# Where the bright ring sits: from capillarity to the crystal edge

Melt raised around a Czochralski crystal forms a sloping mirror. Seen from vertically above, one point of the hot crucible wall is reflected at one slope of this mirror, and rotation about the crystal axis turns the reflection into a ring. This guide derives the horizontal distance between that ring and the crystal edge.

At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

**Coordinates.** In a vertical plane through the crystal axis, let $x$ be the horizontal distance outward from the crystal edge and $z$ the height above the flat melt level. Let $s$ be arc length along the melt surface, increasing outward. The slope angle $\phi$ is the downward inclination of the surface as one moves outward, so

$$\frac{dx}{ds}=\cos\phi,\qquad \frac{dz}{ds}=-\sin\phi .$$

Angles in formulas are in radians.

**Melt.** The melt is at rest, with uniform density $\rho_l$ and surface tension $\gamma$. The gas pressure $p_g$ is uniform. Gravity has strength $g$.

**Far field.** Away from the crystal the surface becomes flat: $z\to0$ and $\phi\to0$. The separate meniscus at the crucible wall is left out of the model.

**Wide crystal.** A surface of revolution has a second principal curvature of magnitude $\sin\phi/r$, where $r$ is the distance from the axis. Outside a crystal of radius $R$ this is at most $1/R$, which vanishes as $R\to\infty$. The model sets it to zero.

**Crystal edge.** The crystal grows with a vertical side. The melt surface meets it at the growth angle $\alpha_0$, measured between the melt tangent and the vertical, with $0<\alpha_0<\pi/4$. The surface descends outward from the edge.

**Optics.** The melt reflects as a mirror. The viewing rays are vertical. The source is a point of the wall at elevation $\psi$ above the horizontal, measured at the reflecting point, with $0\le\psi<\pi/2$.

> **Predict.** What is the slope angle $\phi_0$ at the crystal edge?

The tangent is tilted by $\alpha_0$ from the vertical, and $\phi$ is counted from the horizontal. The two angles add to a right angle:

$$\phi_0=\frac{\pi}{2}-\alpha_0 .$$

## 2. Pressure balance on the raised melt

At the flat surface the melt pressure equals $p_g$. Hydrostatics then gives the pressure just inside the raised surface:

$$p_l=p_g-\rho_l g z .$$

For $z>0$ the gas has the higher pressure.

> **Predict.** On which side of the surface does its centre of curvature lie?

It lies on the side of higher pressure, which is the gas side. The surface is therefore concave upward, and its inclination falls as one moves outward. The positive curvature is $-d\phi/ds$. The Young–Laplace law, with one curvature retained, reads

$$p_g-p_l=-\gamma\frac{d\phi}{ds}.$$

Insert the hydrostatic pressure and define the capillary length

$$l=\sqrt{\frac{\gamma}{\rho_l g}} .$$

The result is

$$\boxed{\frac{d\phi}{ds}=-\frac{z}{l^2}}$$

Since $z>0$ on the raised meniscus, $\phi$ falls steadily from $\phi_0$ at the edge towards zero far away. Each slope between these values occurs at one place.

## 3. Height as a function of slope

The reflection will select a slope, so $\phi$ is a useful parameter for the whole profile. The chain rule gives

$$\frac{d\phi}{ds}=\frac{d\phi}{dz}\frac{dz}{ds}=-\sin\phi\,\frac{d\phi}{dz}.$$

Equating this to $-z/l^2$ separates the variables:

$$z\,dz=l^2\sin\phi\,d\phi .$$

> **Predict.** Which point supplies the lower limits of integration?

The flat surface does, because there both $z$ and $\phi$ vanish. Integration from that state gives

$$\frac{z^2}{2}=l^2(1-\cos\phi)=2l^2\sin^2\frac{\phi}{2}.$$

The meniscus is raised, so the positive square root applies:

$$\boxed{z(\phi)=2l\sin\frac{\phi}{2}}$$

**A check by forces.** Cut the melt with a vertical plane through a surface point of height $z$ and slope $\phi$. Consider the melt outside this plane, per unit length along the edge, out to a second plane in the flat region.

- At the outer plane, surface tension pulls outward with force $\gamma$.
- At the inner plane, surface tension pulls inward with horizontal component $\gamma\cos\phi$.
- Below $z=0$, the pressures on the two planes balance.
- Above $z=0$, the pressure relative to the gas is $-\rho_l g\zeta$ at height $\zeta$. Over the inner plane it contributes an inward force $\rho_l g z^2/2$.

Horizontal equilibrium requires

$$\gamma-\gamma\cos\phi-\frac{\rho_l g z^2}{2}=0 .$$

Division by $\rho_l g$ reproduces the integrated relation, including its factor of two.

## 4. Horizontal distance as a function of slope

We now need $x$. From the pressure balance and the height formula,

$$\frac{ds}{d\phi}=-\frac{l^2}{z}=-\frac{l}{2\sin(\phi/2)} .$$

Multiplication by $dx/ds=\cos\phi$ yields

$$\frac{dx}{d\phi}=-\frac{l\cos\phi}{2\sin(\phi/2)} .$$

> **Predict.** Why is the sign negative?

Moving outward increases $x$ and reduces $\phi$. For $0<\phi<\pi/2$ both $\cos\phi$ and $\sin(\phi/2)$ are positive, so the formula has the required sign.

To integrate, use $\cos\phi=1-2\sin^2(\phi/2)$:

$$\frac{\cos\phi}{2\sin(\phi/2)}=\frac{1}{2\sin(\phi/2)}-\sin\frac{\phi}{2}.$$

The two terms can be integrated separately.

> **Predict.** Which function has derivative $1/[2\sin(\phi/2)]$?

Try $\ln\tan(\phi/4)$. Its derivative is

$$\frac{d}{d\phi}\ln\tan\frac{\phi}{4}
=\frac{1}{4\sin(\phi/4)\cos(\phi/4)}
=\frac{1}{2\sin(\phi/2)} .$$

The last equality uses the double-angle formula for the sine. For the second term,

$$\frac{d}{d\phi}\left(2\cos\frac{\phi}{2}\right)=-\sin\frac{\phi}{2}.$$

Hence an antiderivative of the complete expression is

$$\boxed{F(\phi)=\ln\tan\frac{\phi}{4}+2\cos\frac{\phi}{2}}$$

with

$$F'(\phi)=\frac{\cos\phi}{2\sin(\phi/2)} .$$

At the crystal edge $x=0$ and $\phi=\phi_0$. Integrating from there to a general slope gives

$$x(\phi)=l\int_{\phi}^{\phi_0}F'(u)\,du=l\,[F(\phi_0)-F(\phi)] .$$

This formula and $z(\phi)$ together give the meniscus in parametric form.

## 5. The slope that reflects the wall source

Write vectors as (outward, upward). The surface tangent is $(\cos\phi,-\sin\phi)$. The unit normal pointing into the gas is

$$\mathbf n=(\sin\phi,\cos\phi).$$

Its scalar product with the tangent is zero. It leans outward, towards the crucible wall.

The direction from the surface to the observer is $\mathbf v=(0,1)$. The direction from the surface to the source is

$$\mathbf q=(\cos\psi,\sin\psi).$$

> **Predict.** If the normal leans by $\phi$ from the vertical, by how much does the direction to the source lean?

It leans by $2\phi$, because the normal bisects the directions to source and observer. In vector form, the law of reflection states

$$\mathbf q=2(\mathbf n\cdot\mathbf v)\mathbf n-\mathbf v .$$

Since $\mathbf n\cdot\mathbf v=\cos\phi$,

$$\mathbf q=(2\sin\phi\cos\phi,\;2\cos^2\phi-1)=(\sin2\phi,\cos2\phi).$$

Comparison with $(\cos\psi,\sin\psi)$ gives $2\phi=\pi/2-\psi$ in the slope range of the meniscus. The reflecting slope is therefore

$$\boxed{\phi_b=\frac{1}{2}\left(\frac{\pi}{2}-\psi\right)}$$

We must check that the meniscus contains this slope. From $0\le\psi<\pi/2$ follows $0<\phi_b\le\pi/4$. From $\alpha_0<\pi/4$ follows $\phi_0>\pi/4$. Thus $0<\phi_b<\phi_0$, and the required slope occurs once.

The melt does not block the ray to the source: the ray runs outward without descending, while the melt surface descends outward. The vertical ray to the observer starts outside the crystal edge and clears the vertical crystal side.

## 6. The offset

Set $\phi=\phi_b$ in the horizontal profile:

$$\boxed{x_b=l\left[F\!\left(\frac{\pi}{2}-\alpha_0\right)-F\!\left(\frac{\pi}{4}-\frac{\psi}{2}\right)\right]}$$

Here $x_b$ is counted outward from the crystal edge. Because $F'>0$ between zero and $\pi/2$, and $\phi_b<\phi_0$, the offset is positive. The ring lies outside the crystal. If the crystal diameter is $D$, the ring diameter is

$$D_b=D+2x_b .$$

## 7. What a rising wall does to the ring

As melt is consumed and more wall is exposed, let the rim of the wall rise in elevation as seen from the meniscus. Follow the reflection of this rim.

> **Predict.** Does its ring move towards the crystal or away from it?

A higher source needs a smaller surface slope, and smaller slopes lie farther out. The chain rule gives the rate. With $d\phi_b/d\psi=-1/2$,

$$\frac{dx_b}{d\psi}
=\left(-\frac{l\cos\phi_b}{2\sin(\phi_b/2)}\right)\left(-\frac12\right)
=\frac{l\cos\phi_b}{4\sin(\phi_b/2)}>0 .$$

The ring moves away from the crystal. As $\psi$ rises, $\phi_b$ falls, so the numerator grows and the denominator shrinks. The displacement per unit of elevation therefore increases.

Now compare an early state with elevation $\psi_1$ and a late state with elevation $\psi_2>\psi_1$. Let $\phi_1$ and $\phi_2$ be the corresponding reflecting slopes. With $l$ and $\alpha_0$ unchanged,

$$\Delta x_b=x_b(\psi_2)-x_b(\psi_1)=l\,[F(\phi_1)-F(\phi_2)] .$$

> **Predict.** Which premise about the crystal edge has dropped out of this difference?

The value of the growth angle has dropped out, because both offsets contain the same term $F(\phi_0)$. The offset itself depends on $\alpha_0$, but its displacement between the two states does not.

This has a direct consequence for diameter control. To hold $D$ fixed, the ring-diameter setpoint must rise by $2\Delta x_b$. If the setpoint is instead held fixed, and the crystal again grows with a vertical side at elevation $\psi_2$, then

$$D_2=D_1-2\Delta x_b .$$

The crystal is thinner although the measured ring diameter is unchanged.

## 8. Numerical illustration: a late-run silicon crystal

Consider a silicon crystal with $D$ = 150 mm in a crucible of inner radius $R_c$ = 200 mm. Late in the run, the rim of the exposed wall is seen from its reflecting point at $\psi$ = 50°. Earlier in the run the corresponding elevation was 20°. The tracked feature is the reflection of the rim.

The model melt has an assumed surface tension of 0.75 N/m, an assumed density of 2500 kg/m³ and an assumed growth angle of 10°. Gravity is 9.81 m/s². The results belong to this model melt.

**Capillary length and edge.** These inputs give $l$ = 5.53 mm. The slope at the crystal edge is $\phi_0$ = 80°, for which $F(\phi_0)$ = 0.521. The crystal edge stands $2l\sin(\phi_0/2)$ = 7.11 mm above the flat melt.

> **Predict.** Before looking at the table, decide which state has the smaller reflecting slope and which has the larger offset.

| Quantity | Early | Late |
|---|---:|---:|
| Rim elevation $\psi$ (degrees) | 20 | 50 |
| Reflecting slope $\phi_b$ (degrees) | 35 | 20 |
| $F(\phi_b)$ | 0.0361 | −0.467 |
| Offset $x_b$ (mm) | 2.68 | 5.46 |
| Ring diameter $D_b$ (mm) | 155.4 | 160.9 |

The late state has the smaller slope and the larger offset, as derived in Section 7.

The rim elevation $\psi$ is varied in the plot of the offset $x_b$, with the capillary length held at 5.53 mm and the growth angle at 10°. The curve steepens as the rim rises, so each further degree of elevation moves the ring farther out than the one before; the vertical lines mark the early and late states.

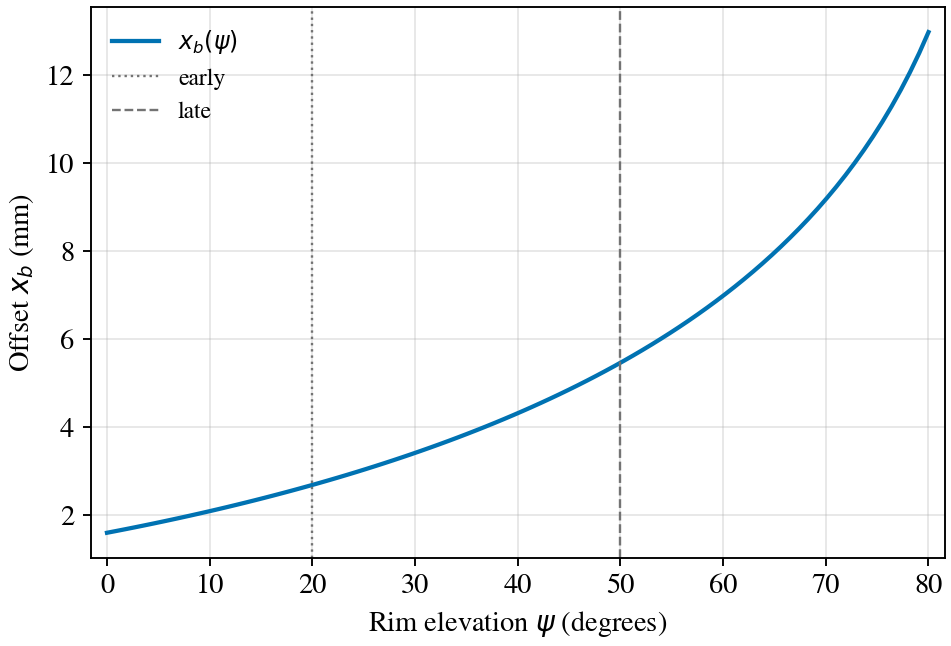

**Exposed wall height.** The late reflecting point lies at height $z_b=2l\sin(\phi_b/2)$ = 1.92 mm. Its horizontal distance from the crucible wall is $R_c-D/2-x_b$. The rim therefore stands at

$$H=z_b+\left(R_c-\frac D2-x_b\right)\tan\psi$$

above the flat melt, which gives $H$ = 144 mm. The same formula for the early state gives 47.8 mm. The late state is thus the one with the higher exposed wall.

**Control correction.** Between the two states the ring moves outward by $\Delta x_b$ = 2.78 mm. At fixed crystal diameter, the ring-diameter setpoint must rise by 5.56 mm. With the early setpoint retained and the rim at the late elevation, the model crystal would settle at a diameter of 144.4 mm.

For the late state with the intended crystal diameter, the bright ring lies **5.46 mm outside the crystal edge**.